\section*{Depletion charge and the critical field at a curved junction edge}

At a cylindrical junction edge of radius $r$, avalanche sets in at a peak field $E_c$ that differs from the peak field $E_p$ of a planar junction with the same doping. The leading-order formula for $\eta=E_c/E_p$ assumes that the field falls inversely with distance from the axis of the edge. This amounts to leaving out the donor charge in the region where carriers multiply. Restoring that charge raises $E_c$.

\subsection*{Model}

Take an abrupt p$^+$n junction with no interface charge. The depletion layer lies on the n side, which has uniform donor density $N$ and isotropic permittivity $\varepsilon$ and is thick enough to contain it. Let $q$ be the elementary charge and $E$ the field magnitude. Electrons and holes share the local ionisation coefficient $\alpha=AE^n$, with $n>3$, so breakdown occurs when the integral of $\alpha$ along a field line reaches 1.

In the planar junction the field at breakdown falls linearly from $E_p$ to zero over the width $W$. Hence
\begin{equation}
E_p=\frac{qNW}{\varepsilon},\qquad \frac{AE_p^{\,n}W}{n+1}=1. \label{eq:planar}
\end{equation}

At the edge the field is taken to be radial. With $\rho$ the distance from the axis, Gauss's law reads $\rho^{-1}\,d(\rho E)/d\rho=-qN/\varepsilon$. The solution that vanishes at the depletion radius $R$ is
\begin{equation}
E(\rho)=\frac{qN}{2\varepsilon}\,\frac{R^2-\rho^2}{\rho}.
\end{equation}
Setting $s=\rho/r$ and $E(r)=E_c$ gives
\begin{equation}
E=\frac{E_c}{s}\left[1-\delta\,(s^2-1)\right],\qquad
\delta=\frac{r^2}{R^2-r^2}=\frac{qNr}{2\varepsilon E_c}=\frac{r}{2W\eta}. \label{eq:field}
\end{equation}
The breakdown condition is $AE_c^{\,n}\,rJ(\delta)=1$, where
\begin{equation}
J(\delta)=\int_1^{\sqrt{1+1/\delta}} s^{-n}\left[1-\delta\,(s^2-1)\right]^n ds .
\end{equation}
Dividing by the planar condition in \eqref{eq:planar} removes $A$:
\begin{equation}
\eta^n\,J(\delta)=\frac{W}{(n+1)\,r}. \label{eq:full}
\end{equation}

\subsection*{Where the assumption enters}

The assumption is $\delta=0$ inside $J$. The bracket in \eqref{eq:field} becomes 1, the upper limit moves to infinity, and $J(0)=1/(n-1)$. Equation \eqref{eq:full} then gives
\begin{equation}
\eta_0=\left[\frac{(n-1)\,W}{(n+1)\,r}\right]^{1/n}. \label{eq:lead}
\end{equation}
The dropped parameter, evaluated with this result, is $\delta_0=r/(2W\eta_0)$. It is small when $r\ll W$.

\subsection*{The first correction}

Write $u=\delta(s^2-1)$ and extend the integral to infinity by replacing $(1-u)^n$ with zero for $u>1$. By Bernoulli's inequality, this factor falls short of 1 by at most $nu$. For $n>3$ the function $(s^2-1)s^{-n}$ is integrable, so dominated convergence allows expansion under the integral to first order in $\delta$. The integral needed is
\begin{equation}
\int_1^\infty (s^2-1)\,s^{-n}\,ds=\frac{1}{n-3}-\frac{1}{n-1}=\frac{2}{(n-1)(n-3)},
\end{equation}
and therefore
\begin{equation}
J(\delta)\simeq\frac{1}{n-1}\left[1-\frac{2n\delta}{n-3}\right]. \label{eq:J1}
\end{equation}
Insert this in \eqref{eq:full}, take the $n$th root and replace $\delta$ by $\delta_0$ in the small term:
\begin{equation}
\eta\simeq\eta_0\left[1+\frac{2\delta_0}{n-3}\right]=\eta_0+\frac{r}{(n-3)\,W}. \label{eq:first}
\end{equation}
In terms of the field itself, the correction is
\begin{equation}
\Delta E_c=\frac{qNr}{(n-3)\,\varepsilon}. \label{eq:shift}
\end{equation}
It is positive because the donors make the field fall faster than $1/\rho$. The multiplying layer is thinner, and a higher peak field is needed to bring the ionisation integral to 1. Relative to $\eta_0$, the correction scales as $(r/W)^{1+1/n}$.

The same inequality brackets the full solution. Since $J(\delta)<J(0)$, we have $\eta>\eta_0$ and thus $\delta<\delta_0$. The right side of \eqref{eq:J1} is a lower bound on $J$, so for $2n\delta_0<n-3$,
\begin{equation}
\eta_0<\eta<\eta_0\left[1-\frac{2n\delta_0}{n-3}\right]^{-1/n}. \label{eq:bound}
\end{equation}

\subsection*{Size for a regrown GaN p region}

Take an edge radius of 0.5~$\mu$m and a planar breakdown width of 15~$\mu$m. Assume an exponent $n$ of 7 and a donor density of 1.0 × 10¹⁶~cm$^{-3}$; the results are those of this model. For the relative permittivity in all directions we use 10.4, the compiled static value for GaN along the $c$ axis (Ioffe Institute). Equation \eqref{eq:planar} then gives a planar critical field of 2.61~MV/cm, and $\delta_0$ is 0.0107.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\eta$ & $E_c$ (MV/cm) & Excess over $\eta_0$ (\%) \\
\hline
Leading order, \eqref{eq:lead} & 1.5602 & 4.072 & 0 \\
First correction, \eqref{eq:first} & 1.5685 & 4.094 & 0.534 \\
Numerical solution of \eqref{eq:full} & 1.5682 & 4.093 & 0.513 \\
Upper bound, \eqref{eq:bound} & 1.5687 & 4.094 & 0.546 \\
\hline
\end{tabular}
\end{center}

The shift \eqref{eq:shift} is 21.7~kV/cm, less than one percent of $E_c$. It overstates the shift found numerically by 4.2\% of that shift.

The first correction \eqref{eq:first} is compared in the figure with the numerical solution of \eqref{eq:full} and the upper bound \eqref{eq:bound}, each plotted as its excess over $\eta_0$ against the edge radius for $W$ = 15~$\mu$m and $n$ = 7. For $r\ll W$ the three curves merge and the excess scales as $(r/W)^{1+1/n}$. As $r$ grows they separate, and the first correction increasingly overstates the numerical result.

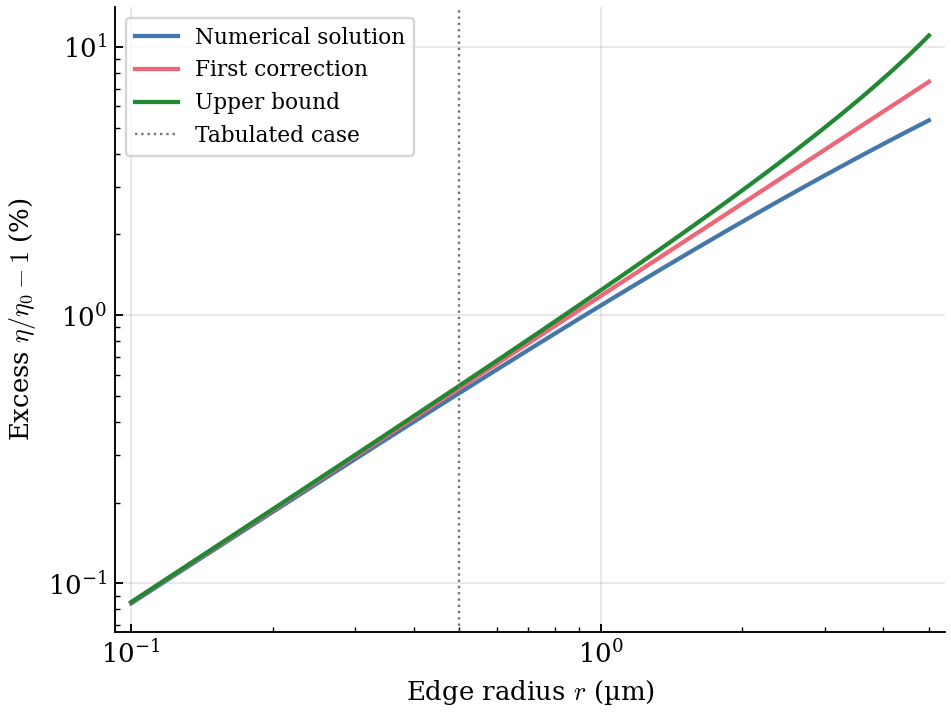

The correction is small because ionisation is concentrated near the junction. At leading order, the range $r<\rho<2r$ supplies a fraction $1-2^{1-n}$ of the ionisation integral, here 98.4\%. At the outer end of that range the donors lower the field by the fraction $3\delta_0$, or 3.2\%.

\subsection*{Consequence for the breakdown voltage}

The voltage integrates $E$ rather than $E^n$. For a pure $1/\rho$ field extending to infinity that integral diverges, so the donor charge has to be kept. Integrating \eqref{eq:field} from $r$ to $R$ gives
\begin{equation}
V_c=\frac{E_c\,r}{2}\left[(1+\delta)\ln\!\left(1+\frac{1}{\delta}\right)-1\right].
\end{equation}
With $\eta_0$ and $\delta_0$ this is 366~V. With the numerical solution it is 369~V, at a depletion radius of 4.88~$\mu$m. The planar junction holds $E_pW/2$, or 1.96~kV. The model edge thus sustains a peak field 57\% above the planar one, yet breaks down at 19\% of the planar voltage.